# Limits and scaling of a finite-band electron–phonon self-energy

**Student:** Which model are we using, and why should a finite bandwidth matter?

**Lecturer:** Take a flat band from $-W$ to $W$, half filled, with the chemical potential at zero. It holds one orbital per cell, so each spin has $N_0=1/(2W)$ states per energy and cell. A local coupling $g$ ties it to an Einstein mode $\omega_E$. I set $\hbar=1$, use the retarded self-energy at $T=0$ and keep the lowest order in $g^2$ with bare propagators. The static Hartree term is absorbed in the chemical potential. Then

$$\mathrm{Re}\,\Sigma(\omega)=g^2N_0\,\mathrm{P}\!\left[\int_0^W\!\frac{d\varepsilon}{\omega-\omega_E-\varepsilon}+\int_{-W}^0\!\frac{d\varepsilon}{\omega+\omega_E-\varepsilon}\right].$$

The first term emits a phonon into an empty state; the second involves an occupied one. With $\lambda=2N_0g^2/\omega_E=g^2/(W\omega_E)$, the integrals give

$$\mathrm{Re}\,\Sigma=\frac{\lambda\omega_E}{2}\left[\ln\left|\frac{\omega-\omega_E}{\omega+\omega_E}\right|+\ln\left|\frac{\omega+\omega_E+W}{\omega-\omega_E-W}\right|\right].$$

The second logarithm comes from the band edges. The imaginary part is $-\pi\lambda\omega_E/2$ for $\omega_E<|\omega|<\omega_E+W$ and zero outside these two windows.

## Dimensional analysis

**Student:** There are four energies here. Do I need to scan them all?

**Lecturer:** No. Divide by $\omega_E$ and define $x=\omega/\omega_E$ and $r=W/\omega_E$. Then $\mathrm{Re}\,\Sigma=\lambda\omega_E S(x,r)$ with

$$S=\frac12\ln\left|\frac{(x-1)(x+1+r)}{(x+1)(x-1-r)}\right|.$$

At this order $\lambda$ is a prefactor, so two variables fix the shape. Since $S$ is odd in $x$, take $x>0$.

## Small and large frequency

**Student:** Near the Fermi level I would expect the slope to be $-\lambda$. Does the edge change that?

**Lecturer:** Yes. For $x\ll1$, expand both logarithms:

$$S=-\frac{r}{1+r}\,x-\frac13\left[1-\frac1{(1+r)^3}\right]x^3+\dots$$

So $\lambda_{\rm eff}=-\partial_\omega\mathrm{Re}\,\Sigma|_0=\lambda W/(W+\omega_E)$, and the quasiparticle weight is $1/(1+\lambda_{\rm eff})$. For $x\gg1+r$, expand in $1/x$ instead:

$$S=\frac rx\left[1+\frac{r^2+3r+3}{3x^2}+\dots\right],\qquad \Sigma\to\frac{\lambda\omega_EW}{\omega}=\frac{g^2}{\omega}.$$

**Student:** But if I send $W$ to infinity first, the edge term vanishes and I get a negative tail, $-1/x$. Which sign is right?

**Lecturer:** Each belongs to its own order of limits. For $1\ll x\ll1+r$, the leading terms are

$$S\simeq-\frac1x+\frac{x}{1+r}.$$

The negative tail holds while the first term dominates. The terms cancel at $x=\sqrt{1+r}$. The full formula has its zero at the same place: between the singularities at $x=1$ and $x=1+r$, setting the argument of the logarithm to one gives

$$(x-1)(x+1+r)=(x+1)(1+r-x)\;\Rightarrow\;x^2=1+r.$$

Hence $\mathrm{Re}\,\Sigma$ changes sign at $\omega_0=\sqrt{\omega_E(\omega_E+W)}$, negative below and positive above.

The scaled self-energy $S$ is plotted against $x$ between the two singularities, for a band with $r=$ 30 and for an infinitely wide one. The infinite-band curve stays negative and approaches zero, while the finite-band curve crosses zero at $x=$ 5.57 and turns positive. The two leading terms cross at the same point.

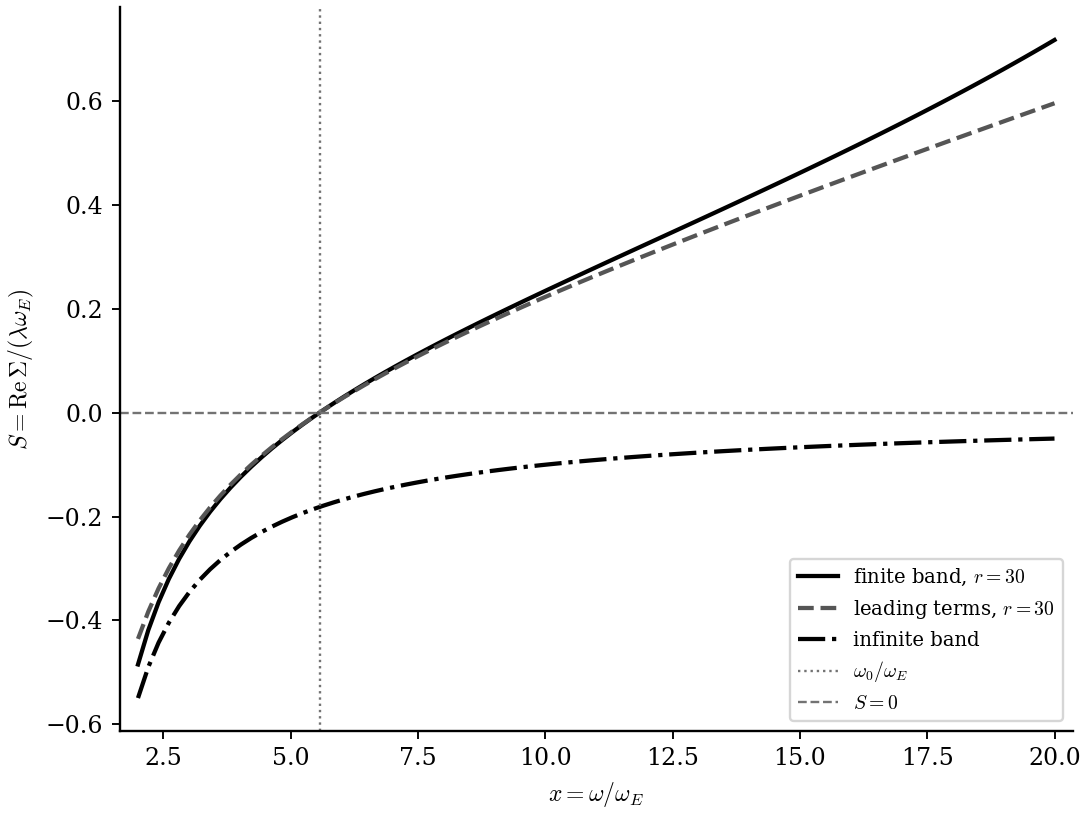

## Wide and narrow bands

**Student:** What replaces these results when the band is narrower than the phonon energy?

**Lecturer:** Hold $x$ fixed, away from 1, and expand for $r\ll|x-1|$:

$$S=\frac{rx}{x^2-1}\left[1+\frac r{x^2-1}+\dots\right].$$

The leading self-energy is $g^2\omega/(\omega^2-\omega_E^2)$, free of $W$ at fixed $g$. In the same limit $\lambda_{\rm eff}=\lambda r(1-r+\dots)$, with $\lambda r=g^2/\omega_E^2$. For a wide band, $\lambda_{\rm eff}=\lambda(1-1/r+\dots)$. The two leading forms meet at $r=1$, where $\lambda_{\rm eff}=\lambda/2$.

**Student:** So where is the promised band widening? A positive $\mathrm{Re}\,\Sigma$ far outside the band need not move the edge.

**Lecturer:** Test the edge state, $\varepsilon=W$. To first order in $\lambda$ it moves by

$$\Delta=\mathrm{Re}\,\Sigma(W)=\frac{\lambda\omega_E}{2}\ln\left|\frac{(r-1)(2r+1)}{r+1}\right|.$$

It moves outward when $W>\omega_0$, that is $r^2>r+1$, so the crossover is $r=(1+\sqrt5)/2$, or 1.62. The limits are

$$\frac{\Delta}{\lambda\omega_E}\simeq-r^2\ (r\ll1),\qquad \frac{\Delta}{\lambda\omega_E}\simeq\frac12\left[\ln(2r)-\frac3{2r}\right]\ (r\gg1).$$

At $r=1$ the edge meets the phonon threshold and $\Delta$ diverges, so the first-order shift cannot be used there.

| $r$ | $\lambda_{\rm eff}/\lambda$ | $\omega_0/\omega_E$ | $\Delta/(\lambda\omega_E)$ | limiting form |
|---|---|---|---|---|
| 1/5 | 0.167 | 1.10 | −0.0345 | −0.0400 |
| 3 | 0.750 | 2.00 | 0.626 | 0.646 |
| 30 | 0.968 | 5.57 | 2.02 | 2.02 |

The first row uses the small-$r$ form, the others the large-$r$ form.

## Weight beyond the edges

**Student:** Then a narrow band gets narrower. Doesn't that contradict the positive tail?

**Lecturer:** The edge shift follows one feature; the tail fixes the second moment of the whole spectrum. Insert $\Sigma\to g^2/\omega$ into the propagator:

$$\frac1{\omega-\varepsilon-\Sigma}=\frac1\omega+\frac{\varepsilon}{\omega^2}+\frac{\varepsilon^2+g^2}{\omega^3}+\dots$$

The coefficients are spectral moments. A state at $\varepsilon$ therefore acquires variance $g^2=\lambda\omega_EW$. Averaging over the band gives $W^2/3+g^2$. A flat band with this second moment has half width

$$W_*=W\sqrt{1+3\lambda/r}.$$

I use $W_*$ as the definition of apparent width.

**Student:** Show me where the weight sits when the quasiparticle band narrows.

**Lecturer:** Use the narrow-band self-energy at $\varepsilon=0$. The poles are $\omega=0$, with weight $1/(1+g^2/\omega_E^2)$, and $\omega=\pm\sqrt{\omega_E^2+g^2}$. The satellites share the weight $g^2/(\omega_E^2+g^2)$. Multiplying this by their squared energy gives $g^2$, the required variance.

**Student:** And what are the weak and strong regimes of $\lambda$?

**Lecturer:** For $\lambda\ll r$,

$$W_*-W=\frac32\lambda\omega_E\left(1-\frac{3\lambda}{4r}+\dots\right).$$

The crossover is $\lambda=r/3$, where the added variance equals that of the bare band. Beyond it,

$$W_*=\sqrt3\,g\left(1+\frac{W^2}{6g^2}+\dots\right).$$

**Student:** Isn't a large $\lambda$ forbidden at lowest order?

**Lecturer:** My premise is $\lambda_{\rm eff}\ll1$. A narrow band with $W\ll g\ll\omega_E$ meets it, since $\lambda r=(g/\omega_E)^2$ is small, while $\lambda/r=(g/W)^2$ is large. For a wide band the premise requires $\lambda\ll1$.

**Student:** Can a wide band also produce a separate feature outside the edge?

**Lecturer:** Yes. Above $\omega_E+W$ the self-energy is real and falls from $+\infty$ to zero, while $\omega-\varepsilon$ rises. They cross once, giving an undamped pole for each band state. For $\varepsilon=W$, put $\omega=W+\omega_E(1+\delta)$. As $\delta\to0$, the pole condition becomes

$$1=\frac\lambda2\ln\frac{2r(1+r)}{(2+r)\delta}\;\Rightarrow\;\delta=\frac{2r(1+r)}{2+r}\,e^{-2/\lambda}.$$

Its weight is $Z=[1-\partial_\omega\Sigma]^{-1}\simeq2\delta/\lambda$. These forms need $\delta\ll r$ and $2\delta\ll\lambda$. At weak coupling the pole is thus exponentially close to the threshold and exponentially light.

## Numbers for a model of Nb-doped SrTiO₃

**Student:** Let's have energies for the doped oxide.

**Lecturer:** I assume $W=$ 1 eV, $\omega_E=$ 100 meV and $\lambda=$ 0.3. These are parameters of a model conduction band, and the energies below belong to that model. At half filling:

| Quantity | Value |
|---|---|
| $r$ | 10 |
| $\lambda_{\rm eff}$ | 0.273 |
| sign change $\omega_0$ | 332 meV |
| coupling $g$ | 173 meV |
| first-order edge shift $\Delta$ | 42.7 meV |
| damping $-\mathrm{Im}\,\Sigma(W)$ | 47.1 meV |
| moment widening $W_*-W$ | 44.0 meV |
| outer pole above $\omega_E+W$, for $\varepsilon=W$ | 2.04 meV |
| weight of that pole | 0.120 |

The pole position and weight come from the full pole equation. The damping exceeds $\Delta$, so the shifted edge state is a broad feature.

**Student:** I object to half filling. If a small fraction of cells contains Nb, how can the band be half full?

**Lecturer:** It isn't. Assume that a fraction $y$ of the cells contains one Nb each, and that each Nb gives one electron to the band. With the compiled room-temperature lattice constant $a=$ 3.905 Å (Yubo Zhang 2017), the density is $n=y/a^3$. For $y=$ 0.02 this is 3.36 × 10²⁰ cm⁻³. Half filling of our orbital needs one electron per cell, or 1.68 × 10²² cm⁻³.

**Student:** Then does the formula survive?

**Lecturer:** Its integration limits change. The band holds two electrons per cell over a width $2W$, so the occupied width is $yW$ and the empty width is $(2-y)W$. Measure $\omega$ from the Fermi level and absorb $\Sigma(0)$ in the chemical potential. The edge logarithm becomes

$$\ln\left|\frac{\omega+\omega_E+yW}{\omega-\omega_E-(2-y)W}\right|,$$

and differentiation at $\omega=0$ gives

$$\lambda_y=\frac\lambda2\left[\frac{yr}{1+yr}+\frac{(2-y)r}{1+(2-y)r}\right].$$

At $y=1$ this returns $\lambda_{\rm eff}$. For $yr\ll1\ll r$ it becomes

$$\lambda_y\simeq\frac\lambda2\left(1+yr-\frac1{2r}\right).$$

The occupied side has lost its contribution, leaving about half of $\lambda$. The crossover is $yW=\omega_E$, or $y=1/r$, which here means $n=$ 1.68 × 10²¹ cm⁻³. At our chosen doping, $\lambda_y=$ 0.168, below the half-filled value.

**Student:** Does doping also change the high-energy tail?

**Lecturer:** Before $\Sigma(0)$ is subtracted, the tail coefficient is $(\lambda\omega_E/2)[yW+(2-y)W]=\lambda\omega_EW=g^2$. Filling drops out. Within the flat-band, Einstein-mode, zero-temperature model at lowest order, doping changes the low-energy slope but leaves the variance of each band state at $g^2$.